Dear colleague,

The radial stretch you give an inner-diameter saw blade at its clamping circle sets the hoop stress at its cutting edge. Two derivations of that stress follow, one from force balance and one from energy, and then a limit on the stretch for a model blade that slices 200 mm silicon ingots.

THE BLADE AND THE RESULT

The blade is a flat annulus of uniform thickness h. Its inner radius a, the cutting edge, is free of load. At the clamping radius b every point is displaced radially outward by the same amount u > 0, with no tangential displacement. The radii a and b are those of the unstretched blade. The material is homogeneous and isotropic, with Young's modulus E > 0 and Poisson's ratio ν, where −1 < ν < 1/2. It is free of stress before mounting. Strains are small, and the blade is at rest, uncut and at uniform temperature.

The blade is in plane stress: the stress σ_z normal to its faces is zero. Tension counts as positive, σ_r is the radial stress and σ_θ the hoop stress. Define

D = (1 − ν) b² + (1 + ν) a².

The result is

σ_θ(a) = 2 E b u / D.

FIRST DERIVATION: FORCE BALANCE AND COMPATIBILITY

Take the radial displacement to be a function u_r(r) of radius alone. The strains are then

ε_r = du_r/dr, ε_θ = u_r/r.

Both come from one function, so they satisfy the compatibility condition

r dε_θ/dr = ε_r − ε_θ.

The radial forces on a small element of the annulus balance when

r dσ_r/dr = σ_θ − σ_r.

Hooke's law in plane stress reads

E ε_r = σ_r − ν σ_θ, E ε_θ = σ_θ − ν σ_r.

Put Hooke's law into the compatibility condition and multiply by E:

r (dσ_θ/dr − ν dσ_r/dr) = (1 + ν)(σ_r − σ_θ).

By force balance the right side equals −(1 + ν) r dσ_r/dr. Dividing by r and collecting terms gives

d(σ_r + σ_θ)/dr = 0.

The sum of the two stresses is therefore the same at every radius. Call it 2σ_m. Force balance now gives

d(r² σ_r)/dr = r (r dσ_r/dr + 2σ_r) = r (σ_θ + σ_r) = 2σ_m r.

Integrate from the free edge, where σ_r(a) = 0:

r² σ_r = σ_m (r² − a²).

The two stresses are thus

σ_r = σ_m (1 − a²/r²), σ_θ = σ_m (1 + a²/r²),

and the edge carries σ_θ(a) = 2σ_m.

The clamp fixes σ_m. The displacement is u_r = r ε_θ, so

u_r(r) = (σ_m/E) [(1 − ν) r + (1 + ν) a²/r].

At r = b this must equal u:

u = (σ_m/(E b)) [(1 − ν) b² + (1 + ν) a²] = σ_m D/(E b).

Hence σ_m = E b u/D, and σ_θ(a) = 2σ_m = 2 E b u/D.

SECOND DERIVATION: MINIMUM ENERGY BY A COMPLETED SQUARE

This route starts from the elastic energy and uses no differential equation of force balance. With the displacement prescribed at the clamp and no load at the inner edge, the equilibrium displacement minimises the strain energy.

The energy is strictly convex in the in-plane displacement once the clamp displacement is fixed: two fields with the same strains differ by a rigid motion, and the clamp excludes that motion. The minimiser is therefore unique. Rotating the blade about its axis, or reflecting it in a diameter, changes neither the energy nor the clamp condition, so the minimiser has both symmetries. It is a purely radial displacement f(r) with f(b) = u.

Write E' = E/(1 − ν²). The plane-stress energy per volume is

(E'/2)(ε_r² + 2ν ε_r ε_θ + ε_θ²).

With ε_r = df/dr, ε_θ = f/r and the volume element 2π h r dr, the total energy is

U = π h E' ∫ from a to b of [r (df/dr)² + 2ν f df/dr + f²/r] dr.

The middle term is the derivative of ν f² and integrates to ν[u² − f(a)²]. For the other two terms use the variable t = ln(r/a), which runs from 0 at the cutting edge to L = ln(b/a) at the clamp. Let a dot denote d/dt. Since r df/dr = ḟ and dr/r = dt,

U/(π h E') = ∫ from 0 to L of (ḟ² + f²) dt + ν u² − ν f(a)².

The last term is negative for positive ν, so the minimum cannot be read off yet. A completed square removes the difficulty. Let g(t) be a function that obeys

ġ + g² = 1.

Expanding the right side below and using this condition confirms that

ḟ² + f² = (ḟ − g f)² + d(g f²)/dt.

The energy becomes

U/(π h E') = ∫ from 0 to L of (ḟ − g f)² dt + [g(L) + ν] u² − [g(0) + ν] f(a)².

Choose g(0) = −ν, which removes the unknown edge displacement from the boundary terms. The function with this starting value is

g(t) = tanh(t − c), with tanh c = ν.

It is finite for every t, so the square is well defined across the whole blade. What remains is a fixed number plus the integral of a square. The energy is least when the square vanishes, that is, when ḟ = g f. With f = u at t = L, this first-order equation has the solution

f(t) = u cosh(t − c)/cosh(L − c).

At the cutting edge t = 0. Expanding cosh(L − c) and dividing by cosh c gives

f(a) = u/(cosh L − ν sinh L).

From L = ln(b/a) follow

cosh L = (b² + a²)/(2ab), sinh L = (b² − a²)/(2ab),

and therefore

f(a) = 2 a b u/[(b² + a²) − ν(b² − a²)] = 2 a b u/D.

The stress follows from the strains at the edge. There ḟ = −ν f, which means ε_r = −ν ε_θ. The radial stress is E'(ε_r + ν ε_θ) = 0, so the free-edge condition comes out of the minimisation. The hoop stress is

σ_θ(a) = E'(ε_θ + ν ε_r) = E'(1 − ν²) ε_θ = E f(a)/a = 2 E b u/D.

This is the result of the first derivation.

The minimum energy also gives the clamp tension. The addition formula for tanh turns g(L) + ν into (1 − ν²)(b² − a²)/D, so

U_min = π h E (b² − a²) u²/D.

Its derivative with respect to u is the radial force summed around the clamping circle, 2π b h σ_r(b). Hence

σ_r(b) = E u (b² − a²)/(b D).

The first derivation gives σ_m (1 − a²/b²) for the same stress, and with σ_m = E b u/D the two expressions agree.

WHAT EACH ROUTE ASSUMES

Both routes use the blade described at the start: linear isotropic elasticity, small strains, plane stress, uniform thickness and modulus, a load-free inner edge and a uniform radial stretch at the clamp. They differ in what they add.

The first route assumes
– that the displacement is radial and depends on r alone;
– that forces balance at each radius, with no body force;
– that the stresses can be differentiated with respect to r;
– that σ_r = 0 at the inner edge, imposed as a boundary condition.

The second route assumes
– that the material stores an elastic energy, positive for every nonzero strain, which E > 0 and −1 < ν < 1/2 ensure;
– that equilibrium is the minimum of this energy at fixed clamp displacement;
– that the competing displacements have finite energy.

The second route derives the radial symmetry and the free-edge condition that the first takes as premises. The first obtains the stress at every radius directly, without a minimum principle.

TWO LIMITS AND A TREND

When a approaches b, D approaches 2b² and the edge stress approaches E u/b. This is the stress of a narrow ring whose circumference is stretched by the strain u/b.

When a approaches 0, the edge stress approaches 2 E u/[(1 − ν) b]. A disc without a hole, given the same stretch, has the uniform strain u/b in both directions and the hoop stress E u/[(1 − ν) b]. A vanishingly small hole thus doubles the hoop stress.

Between these limits D grows with a. At fixed b and u, a larger hole therefore lowers the edge stress. The ring estimate E u/b is too low for every a < b, because 2b² − D = (1 + ν)(b² − a²) is positive.

The passage from the small-hole limit to the narrow-ring limit is plotted as the edge stress in units of E u/b against a/b, at fixed b and u and for an assumed Poisson's ratio ν = 0.3. The curve starts at twice the level of the disc without a hole, falls steadily as the hole grows, and meets the ring estimate only at a = b.

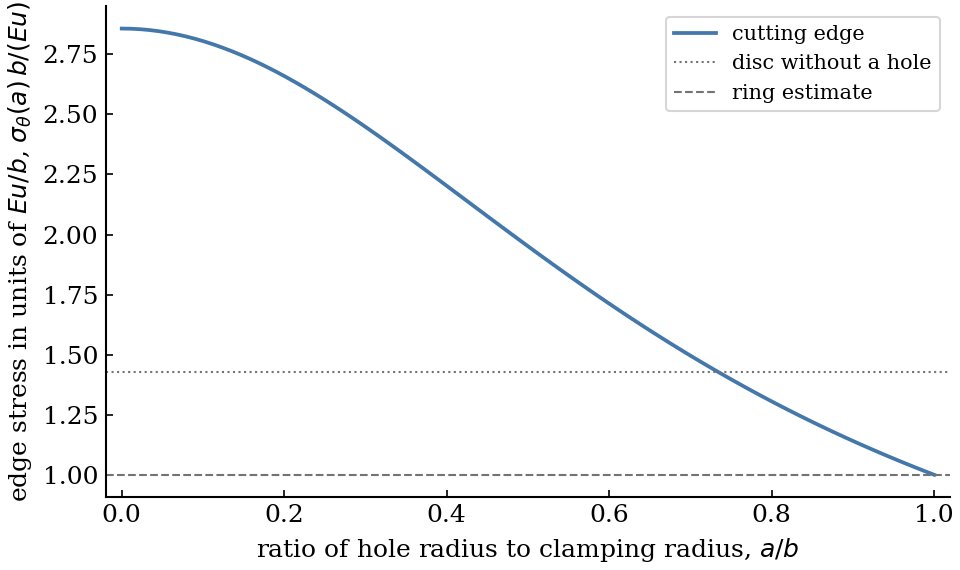

HOW FAR YOU MAY STRETCH THE BLADE

Let σ_Y be the yield strength in uniaxial tension. To turn the edge stress into a limit for the whole blade, we need to know that the edge yields first. The von Mises equivalent stress σ_e in plane stress satisfies

σ_e² = σ_r² − σ_r σ_θ + σ_θ² = σ_m² (1 + 3a⁴/r⁴).

It falls with increasing r, so it is largest at r = a, where σ_e = 2σ_m = σ_θ(a). The Tresca criterion leads to the same place: the principal stresses are ordered σ_θ ≥ σ_r ≥ σ_z = 0, their largest difference is σ_θ, and σ_θ is also largest at r = a.

Under either criterion yielding begins at the cutting edge when σ_θ(a) = σ_Y. The stretch at that point is

u_Y = σ_Y D/(2 E b),

and the blade stays elastic for u < u_Y.

A MODEL BLADE FOR 200 mm INGOTS

Take a = 150 mm, b = 420 mm and h = 0.15 mm. The geometry must let a non-rotating ingot of diameter d pass from the hole into the annulus. The ingot fits in the hole if d < 2a. At the end of the cut it lies wholly outside the hole, and its far side is at radius a + d, so it clears the clamping circle if d < b − a. Here 2a = 300 mm and b − a = 270 mm, and both conditions hold for d = 200 mm.

For the blade core I assume E = 200 GPa, ν = 0.3 and σ_Y = 1.2 GPa. The stresses and limits below belong to this model. Let the mounting stretch be u = 0.6 mm. Then

D = 1.53 × 10⁵ mm²,
σ_θ(a) = 660 MPa.

The ring estimate E u/b would give 286 MPa, which is lower by a factor of 2.31. The stresses across the blade are:

r = a: σ_r = 0, σ_θ = 660 MPa
r = 2a: σ_r = 247 MPa, σ_θ = 412 MPa
r = b: σ_r = 288 MPa, σ_θ = 372 MPa

The clamp must supply a radial tension h σ_r(b) of 43.2 N per millimetre of circumference.

Yielding begins at u_Y = 1.09 mm. The chosen stretch is 55.0 percent of that limit, and since stress is proportional to stretch, the edge stress is the same percentage of the yield strength.

A CHECK YOU CAN MAKE AT THE HOLE

The second derivation gave σ_θ(a) = E f(a)/a. If Δ = 2f(a) is the growth of the hole diameter during mounting, then

σ_θ(a) = E Δ/(2a).

This form contains neither b nor ν, and it does not require a reading of the displacement at the clamp. For the model blade the formula predicts Δ = 0.990 mm. An error δ in Δ changes the inferred stress by E δ/(2a); with δ = 0.01 mm that is 6.67 MPa.

The corresponding limit on the hole growth is Δ_Y = 2a σ_Y/E, or 1.80 mm here. Stop the mounting before Δ reaches this value, and the edge of the model blade remains elastic.